# Why is the work variance of a dragged harmonic trap $2k_BT\langle W\rangle$ at every duration?

**Question.** I model a silicon AFM cantilever in a liquid as an overdamped harmonic system. The tip sits at $x$, the base at $\lambda$, and the beam pulls the tip towards the base with stiffness $k$. I start in equilibrium and then move the base at constant speed $v$ for a time $t$, with no sample nearby. The work $W$ is supposed to be Gaussian with

$$\langle W\rangle=\gamma v^2\left[t-t_r\left(1-e^{-t/t_r}\right)\right],\qquad t_r=\gamma/k,\qquad \mathrm{var}(W)=2k_BT\langle W\rangle,\qquad \Delta F=0 .$$

How does this follow from the equation of motion? I would have expected the variance relation to need a steady lag between tip and base, yet it is claimed for short pulls too. And what do the numbers look like for a soft beam?

---

**Answer.** The equation of motion is linear, so $W$ can be written out as a sum of Gaussian terms. The thermal spread of the starting position supplies the part of the variance that makes the relation hold for short pulls.

## Premises and conventions

1. The energy of the beam is $U(x,\lambda)=\tfrac12k(x-\lambda)^2$, and the base follows $\lambda(s)=vs$ for $0\le s\le t$, with $v\neq0$.
2. The liquid is at rest. Its drag on the beam is lumped into one force $-\gamma\dot x$ on the tip coordinate, and inertia is dropped:

$$\gamma\dot x=-k(x-\lambda)+\xi(s).$$

3. The thermal force $\xi$ is Gaussian white noise at temperature $T$, with $\langle\xi(s)\rangle=0$ and $\langle\xi(s)\xi(s')\rangle=2\gamma k_BT\,\delta(s-s')$.
4. At $s=0$ the tip is in equilibrium with the base at $\lambda=0$. Hence $x(0)$ is Gaussian with mean zero and variance $k_BT/k$, and it is independent of the later noise.
5. Work is the energy change caused by moving the control parameter, counted positive when the drive delivers energy:

$$W=\int_0^t\dot\lambda\,\frac{\partial U}{\partial\lambda}\,ds=-kv\int_0^t\left[x(s)-vs\right]ds .$$

## Step 1: solve for the deflection

Let $y=x-vs$ be the tip position relative to the base. Since $\dot x=\dot y+v$,

$$\gamma\dot y=-ky-\gamma v+\xi .$$

Multiply by $e^{s/t_r}/\gamma$, with $t_r=\gamma/k$. The terms in $y$ combine into a total derivative:

$$\frac{d}{ds}\left(e^{s/t_r}y\right)=e^{s/t_r}\left(-v+\frac{\xi}{\gamma}\right).$$

Integration from $0$ to $s$ gives, with $y_0=x(0)$,

$$y(s)=y_0e^{-s/t_r}-vt_r\left(1-e^{-s/t_r}\right)+\frac1\gamma\int_0^se^{-(s-u)/t_r}\xi(u)\,du .$$

The second term is the mean lag. It grows from zero towards $vt_r$, the deflection at which the spring force balances the drag $\gamma v$.

## Step 2: write the work as a sum of Gaussian terms

The work requires $\int_0^ty\,ds$. The first two terms integrate directly. In the noise term, exchange the order of integration over the triangle $0\le u\le s\le t$:

$$\int_0^tds\int_0^sdu\,e^{-(s-u)/t_r}\xi(u)=\int_0^tdu\,\xi(u)\int_u^tds\,e^{-(s-u)/t_r}=t_r\int_0^t\left(1-e^{-(t-u)/t_r}\right)\xi(u)\,du .$$

Write $q=e^{-t/t_r}$. Multiplying everything by $-kv$ and using $kt_r=\gamma$ gives

$$W=\gamma v^2\left[t-t_r(1-q)\right]-\gamma v(1-q)\,y_0-v\int_0^t\left(1-e^{-(t-u)/t_r}\right)\xi(u)\,du .$$

The first term is a fixed number. The second is proportional to the Gaussian variable $y_0$, and the third is a linear functional of Gaussian noise. A sum of independent Gaussian variables is Gaussian, so **$W$ is Gaussian**, and two moments determine its distribution.

## Step 3: the mean

Both $y_0$ and $\xi$ have mean zero, so the first term is the mean:

$$\boxed{\langle W\rangle=\gamma v^2\left[t-t_r\left(1-e^{-t/t_r}\right)\right]}$$

The bracket vanishes at $t=0$ and has the derivative $1-e^{-t/t_r}>0$ afterwards. The mean work is therefore positive for $t>0$, whichever way the base moves.

Expanding the exponential to second order gives $\langle W\rangle\to\tfrac12k(vt)^2$ for $t\ll t_r$. This is the energy of stretching the spring while the tip stays behind. For $t\gg t_r$ the mean approaches $\gamma v^2(t-t_r)$: drag power times duration, reduced by the time it takes the lag to build up.

## Step 4: the variance

The two random terms are independent, so their variances add. The starting position contributes

$$V_0=\gamma^2v^2(1-q)^2\,\frac{k_BT}{k}=\gamma v^2k_BT\,t_r(1-q)^2 .$$

For the noise, the delta function removes one of the two time integrals. With $s=t-u$,

$$V_\xi=2\gamma k_BT\,v^2\int_0^t\left(1-e^{-s/t_r}\right)^2ds
=2\gamma k_BT\,v^2\left[t-2t_r(1-q)+\frac{t_r}{2}(1-q^2)\right].$$

Add the two and take out the common factor $2\gamma k_BTv^2$:

$$V_0+V_\xi=2\gamma k_BT\,v^2\left[t-2t_r(1-q)+\frac{t_r}{2}\left\{(1-q)^2+(1-q^2)\right\}\right].$$

The braces equal $1-2q+q^2+1-q^2=2(1-q)$. One of the two subtracted terms $t_r(1-q)$ is thus cancelled, and the bracket becomes the one in the mean:

$$\boxed{\mathrm{var}(W)=2\gamma k_BT\,v^2\left[t-t_r(1-q)\right]=2k_BT\,\langle W\rangle}$$

No step assumed $t\gg t_r$, so a steady lag is not needed. Equilibrium at the start is what enters. If each pull began instead with the tip held at $y_0=0$, the term $V_0$ would be missing and the variance would fall below $2k_BT\langle W\rangle$.

The duration $t$, in units of $t_r$, is the horizontal axis of the plot, which shows $V_0$, $V_\xi$ and their sum divided by $\gamma v^2k_BT\,t_r$; in these units the curves are the same for all fixed values of $\gamma$, $k$, $v$ and $T$. For short pulls most of the variance comes from the starting position. For long pulls $V_0$ levels off and the noise during the pull dominates.

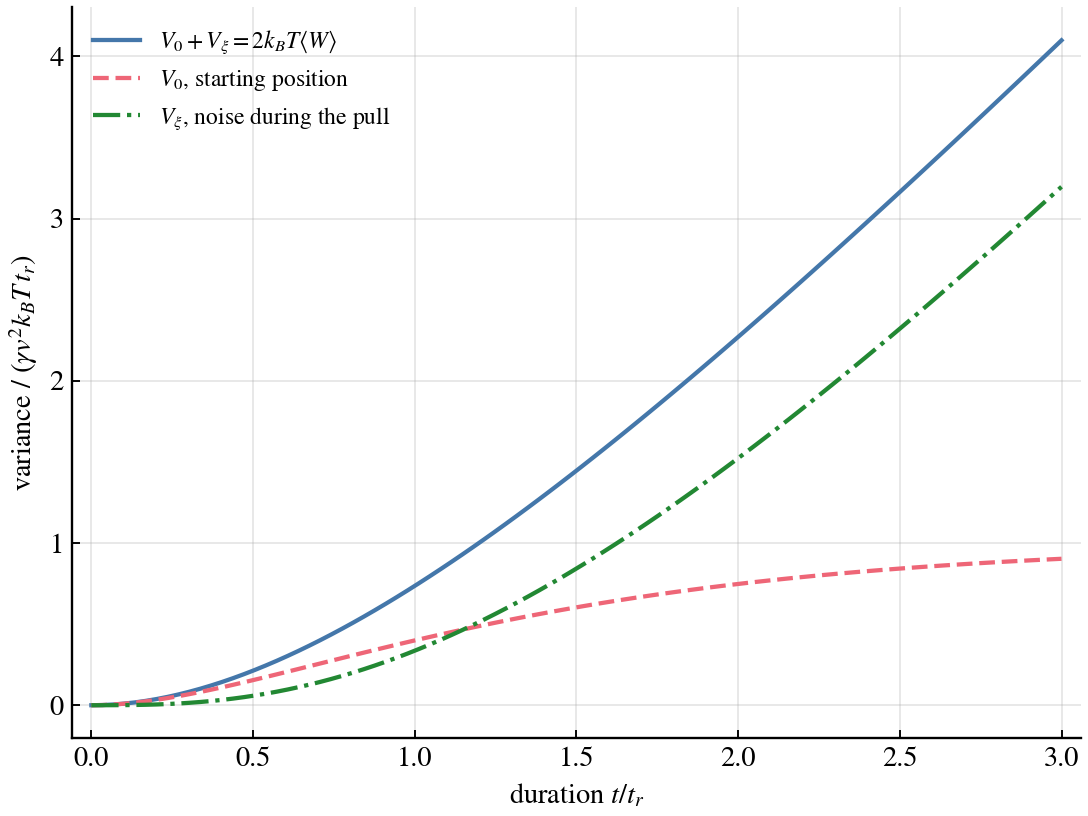

## Step 5: the free-energy difference

For a fixed base position, the configurational partition function is

$$Z(\lambda)=\int_{-\infty}^{\infty}e^{-k(x-\lambda)^2/(2k_BT)}\,dx=\sqrt{\frac{2\pi k_BT}{k}} .$$

The substitution $x\to x+\lambda$ removes $\lambda$ from the integrand. Hence $Z(vt)=Z(0)$ and

$$\boxed{\Delta F=-k_BT\ln\frac{Z(vt)}{Z(0)}=0}$$

The work distribution yields the same value. For a Gaussian variable, $\langle e^{-aW}\rangle=e^{-a\langle W\rangle+a^2\mathrm{var}(W)/2}$. Setting $a=1/k_BT$,

$$\left\langle e^{-W/k_BT}\right\rangle=\exp\left[-\frac{\langle W\rangle}{k_BT}+\frac{2k_BT\langle W\rangle}{2(k_BT)^2}\right]=1=e^{-\Delta F/k_BT},$$

which is the Jarzynski equality. Since $\Delta F=0$, the whole mean work is dissipated work.

## Two consequences for repeated pulls

Let $w=\langle W\rangle/k_BT$. The work in units of $k_BT$ then has mean $w$ and variance $2w$, so one number fixes the distribution.

**Negative work.** The probability that a pull returns energy to the drive is the Gaussian tail below zero:

$$P(W<0)=\frac12\,\mathrm{erfc}\left(\frac{w}{\sqrt{2\cdot2w}}\right)=\frac12\,\mathrm{erfc}\left(\frac{\sqrt w}{2}\right).$$

**Error of the exponential average.** Setting $a=2/k_BT$ gives $\langle e^{-2W/k_BT}\rangle=e^{-2w+4w}=e^{2w}$. A single value of $e^{-W/k_BT}$ therefore has variance $e^{2w}-1$ about its mean of 1. The average over $N$ independent pulls has the root-mean-square error

$$\epsilon=\sqrt{\frac{e^{2w}-1}{N}},\qquad\text{so}\qquad N=\frac{e^{2w}-1}{\epsilon^2}.$$

The number of pulls needed for a fixed $\epsilon$ grows exponentially with twice the dissipated work in units of $k_BT$.

## Numerical illustration: a soft silicon beam in a viscous liquid

**Stiffness.** Take a slender rectangular silicon beam with its long axis along [100]. Its length is $L=$ 200 µm, its width $b=$ 20 µm and its thickness $h=$ 500 nm.

Under uniaxial stress along [100] the transverse stress vanishes, so $C_{12}e_1+(C_{11}+C_{12})e_2=0$ for the axial strain $e_1$ and the transverse strain $e_2$. Inserting $e_2$ into the axial stress $C_{11}e_1+2C_{12}e_2$ gives Young's modulus

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) are listed without a temperature and are used here at $T=$ 300 K. They give $E=$ 130 GPa.

For a clamped beam loaded at its tip, Euler–Bernoulli theory with small deflections gives $k=3EI/L^3$, where $I=bh^3/12$. Thus

$$k=\frac{Ebh^3}{4L^3},$$

which is 0.0102 N/m.

**Friction and inertia.** The model uses an assumed friction $\gamma=$ 2 × 10⁻⁵ kg/s and an assumed effective mass $m=$ 2 × 10⁻¹¹ kg, which includes the liquid carried along. The relaxation time is then $t_r=\gamma/k=$ 0.00197 s.

With inertia retained, a free deflection decays as $e^{-rs}$, where $mr^2-\gamma r+k=0$. Both roots are real here. The slower one is 1.0005 times $1/t_r$, and the faster one is 1970 times the slower. The relaxation rate used above is thus the slow root to within one part in a thousand.

**Work.** Move the base at $v=$ 200 nm/s for $t=$ 0.01 s, a stroke of 2.0 nm. The formulas give these results for the model:

- mean lag at the end of the stroke: 0.391 nm
- equilibrium spread of the deflection, $\sqrt{k_BT/k}$: 0.639 nm
- mean work: 6.43 × 10⁻²¹ J, or $w=$ 1.55
- standard deviation of the work, $\sqrt{2k_BT\langle W\rangle}$: 7.30 × 10⁻²¹ J, or 1.76 $k_BT$
- probability of negative work: 0.189
- pulls needed for $\epsilon=$ 0.1 in the exponential average: about 2140

The standard deviation exceeds the mean, although the base moves the same way in every pull. The free-energy difference remains zero. If the base is held still after the stroke, no further work is done, and the tip relaxes to equilibrium, where the mean spring energy is $\tfrac12k_BT$ as at the start. By then the mean work of 1.55 $k_BT$ per stroke has been dissipated into the liquid.